**Slip of a rarefied gas at a wall**

A single gas of molecular mass m and uniform temperature T fills the space y > 0 above a flat wall at y = 0. The wall has the same temperature and moves along x with velocity u_wall. The unit normal n points into the gas, along +y. The gas moves along x with velocity u(y), and u′ = du/dn is its gradient at the wall. The pressure is p = NkT, with N the number density and k the Boltzmann constant, and the mass density is ρ = Nm.

Let C be the velocity of a molecule relative to the local gas velocity, and C its magnitude where no component is marked. The Maxwell distribution is

f₀ = N (m/(2πkT))^(3/2) exp(−mC²/(2kT)).

To first order in the velocity gradient, the distribution in the sheared gas is

f = f₀ [1 − A(C) C_x C_y u′].

The product C_x C_y follows from isotropy: the correction is a scalar, linear in the gradient, and can be built from the vector C alone. The function A(C) depends on the molecular collisions and is left open. For molecules with internal motion, f is summed over the internal states.

Two premises connect the gas to the wall. First, the molecules that arrive at the wall have the distribution f, taken at y = 0. The velocity u_gas is therefore the value of the field u(y) continued to the wall. Second, the tangential momentum that the wall receives per area and time equals the viscous stress μu′, where μ is the viscosity.

**Problem 1. The number of arriving molecules**

Find the number Γ of molecules that strike the wall per area and time, and express it through the mean speed c̄ = √(8kT/(πm)).

**Solution.** Arriving molecules have C_y < 0, and each velocity class contributes with the weight −C_y:

Γ = ∫_{C_y<0} (−C_y) f d³C.

The correction in f contains one factor C_x. Its integral over C_x from −∞ to ∞ vanishes, because the rest of the integrand is even in C_x. The Maxwell part remains. Its integrals over C_x and C_z give 1, so that

Γ = N √(m/(2πkT)) ∫₀^∞ v exp(−mv²/(2kT)) dv = N √(m/(2πkT)) · kT/m = N √(kT/(2πm)).

Since c̄/4 = √(8kT/(16πm)) = √(kT/(2πm)), the result is

Γ = N c̄/4.

The shear leaves this rate unchanged to first order in u′.

**Problem 2. Viscosity and its two halves**

Express μ through A(C). Then show that molecules moving toward the wall carry half of the viscous stress, whatever the function A(C) is.

**Solution.** Consider a plane parallel to the wall that moves with the local gas velocity. The x-momentum carried through it toward the wall, per area and time, is

−m ∫ C_x C_y f d³C = u′ m ∫ A(C) C_x² C_y² f₀ d³C.

The Maxwell part has dropped out because it is odd in C_x. Newton's law of viscosity gives μu′ for the same flux, so

μ = m ∫ A(C) C_x² C_y² f₀ d³C.

Use polar coordinates about the y axis, with C_y = C cos θ and C_x = C sin θ cos φ. The angular part of the integral is

∫₀^{2π} cos²φ dφ · ∫₀^π cos²θ sin³θ dθ = π · 4/15 = 4π/15.

Molecules moving toward the wall fill the range π/2 < θ < π. The integrand is symmetric about θ = π/2, so this range gives 2π/15. The radial integral, which contains A(C), is the same in both cases. The arriving molecules therefore contribute μu′/2.

The other half belongs to molecules moving away from the wall in the continued gas distribution. At the wall itself, the reflection law replaces that half.

**Problem 3. The arriving tangential momentum**

Let Δu = u_gas − u_wall. Find the tangential momentum J that the arriving molecules bring per area and time, measured in the frame of the wall.

**Solution.** In the frame of the wall a molecule has the tangential velocity Δu + C_x. Hence

J = m ∫_{C_y<0} (Δu + C_x)(−C_y) f₀ [1 − A(C) C_x C_y u′] d³C.

Multiplying out gives four terms:

• Δu with the Maxwell part gives mΔuΓ.
• Δu with the shear correction is odd in C_x and gives zero.
• C_x with the Maxwell part is odd in C_x and gives zero.
• C_x with the shear correction gives +μu′/2, by Problem 2. The sign is positive because −C_y multiplies −C_y.

With Γ = Nc̄/4 and ρ = Nm,

J = ρc̄Δu/4 + μu′/2.

The first term is the momentum of the mean motion relative to the wall. The second expresses that, for u′ > 0, arriving molecules bring momentum from faster layers.

**Problem 4. Reflection and the slip condition**

A fraction s of the arriving molecules, with 0 < s ≤ 1, is reflected diffusely: these molecules leave with the mean tangential velocity of the wall. The remaining fraction 1 − s is reflected specularly and keeps its tangential velocity. The fraction s does not depend on the velocity of arrival, and every arriving molecule leaves again. Derive the relation between Δu and u′.

**Solution.** In the frame of the wall, the diffusely reflected molecules carry away no mean tangential momentum. The specularly reflected ones carry away (1 − s)J. The wall therefore receives

J − (1 − s)J = sJ.

By the second premise this equals the viscous stress:

μu′ = s (ρc̄Δu/4 + μu′/2).

Collect the terms in u′:

μu′ (1 − s/2) = s ρc̄Δu/4.

Solving for Δu gives

Δu = [(2 − s)/s] · [2μ/(ρc̄)] · u′.

The second bracket is a length. Define it as the viscosity-based mean free path λ, which is the convention μ = ρc̄λ/2. With ρ = pm/(kT),

λ = 2μ/(ρc̄) = (2μkT/(pm)) √(πm/(8kT)) = (μ/p) √(πkT/(2m)).

This gives the Maxwell velocity-slip condition:

**u_gas − u_wall = [(2 − s)/s] λ du/dn, with λ = (μ/p) √(πkT/(2m)) and n directed into the gas.**

For s = 1 the factor in front is 1, and the slip equals the velocity change over one length λ at the wall gradient. As s tends to zero at fixed Δu, the gradient u′ tends to zero: a purely specular wall exerts no tangential force. The quantity

b = [(2 − s)/s] λ

is the slip length. The straight line through u_gas with slope u′ reaches u_wall at the distance b behind the wall surface.

**Problem 5. Flow through a round hole with slip**

Gas flows along the axis z of a straight round hole of radius a with a wall at rest. The flow is steady and parallel, with velocity u(r). Inertia and the density change along the short section considered are left out. The pressure falls along z at the rate G = −dp/dz. Find u(r), the mean velocity U and the ratio of the wall slip velocity to U.

**Solution.** The balance of Problem 4 uses the distribution at one point of the wall. There the velocity gradient has the single component du/dn, as at the flat wall, so the same condition holds. The normal into the gas points toward the axis, which makes du/dn = −du/dr at r = a.

A coaxial gas cylinder of radius r and unit length is driven by the force πr²G and held back by the viscous force −2πrμ du/dr. Equating them gives

du/dr = −Gr/(2μ).

At the wall, du/dn = Ga/(2μ), and the slip condition yields

u(a) = bGa/(2μ).

Integrating from r to a gives the profile

u(r) = (G/(4μ)) (a² − r² + 2ab).

The mean over the cross-section is

U = (2/a²) ∫₀^a u(r) r dr = (Ga²/(8μ)) (1 + 4b/a).

At a given pressure gradient, slip thus raises the flow by the factor 1 + ε, with ε = 4b/a. Dividing u(a) by U removes G and μ:

u(a)/U = ε/(1 + ε).

**Problem 6. Silane in a showerhead hole**

Silane of molecular mass 32.12 amu flows at 300 K through a showerhead hole of diameter 0.5 mm. At the section considered the pressure is 500 Pa and the mean velocity is 10 m/s. The model takes an assumed viscosity of 1.2 × 10⁻⁵ Pa s and an assumed diffuse fraction s = 0.9. Find the mean free path, the slip length, the slip velocity and the pressure gradient, and compare the gradient with that of a no-slip wall.

**Solution.** The mean free path follows from the pressure, the temperature and the assumed viscosity:

λ = (μ/p) √(πkT/(2m)) = 8.38 μm.

Its ratio to the hole diameter is 0.0168. The slip length is

b = [(2 − s)/s] λ = 10.2 μm.

With the radius a = 0.250 mm, the flow gain at a given pressure gradient is

ε = 4b/a = 0.164.

In this model the flow is therefore 16.4 % larger than with a no-slip wall at the same gradient. The gas velocity continued to the wall is

u(a) = Uε/(1 + ε) = 1.41 m/s.

The pressure gradient that drives the stated mean velocity is

G = 8μU/[a²(1 + ε)] = 13.2 Pa/mm.

A no-slip wall would require 8μU/a² = 15.4 Pa/mm for the same mean velocity. Over a length of one hole diameter, the pressure with slip falls by 1.32 % of its value at the section.

How does slip change the velocity profile in the hole if the mean velocity stays the same? The plot shows u(r) for the silane flow with slip and for a no-slip wall, both at U = 10 m/s, with the pressure, temperature, viscosity and s of this problem. With slip the profile is flatter: the gas velocity at the wall is 1.41 m/s instead of zero, and on the axis it is 18.6 m/s instead of 20 m/s.

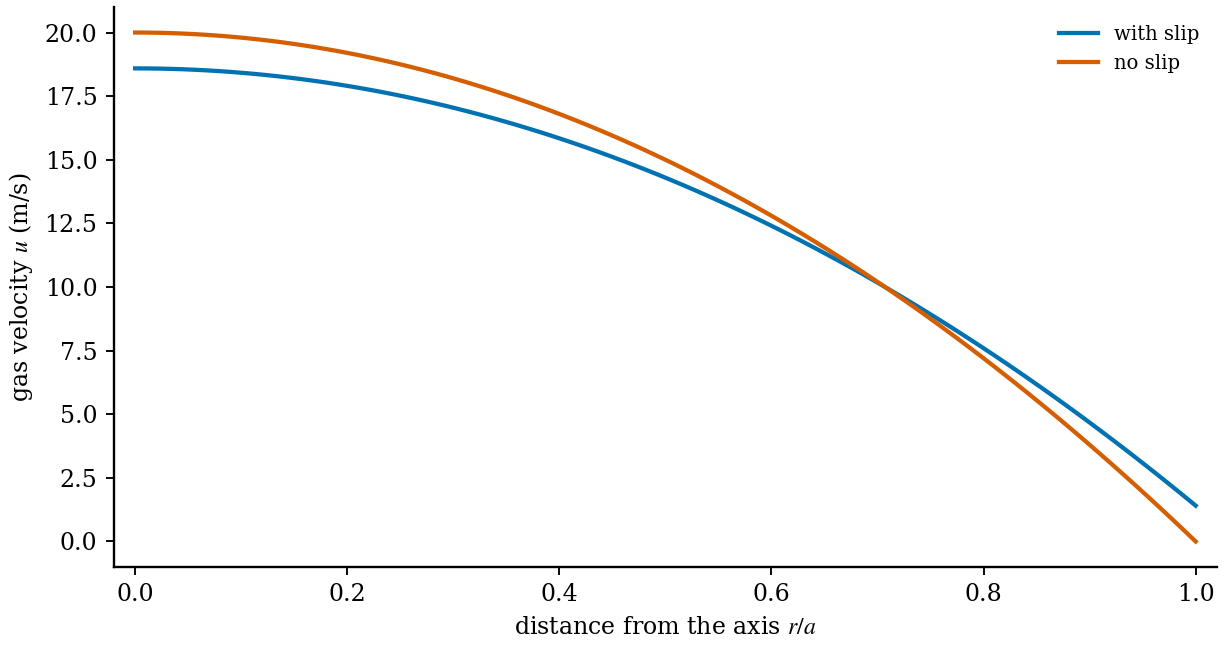

The slip condition also gives the dependence on pressure. At fixed temperature, viscosity and s, λ is proportional to 1/p, and so are b and ε. Doubling the pressure in this model halves the flow gain to 0.0820.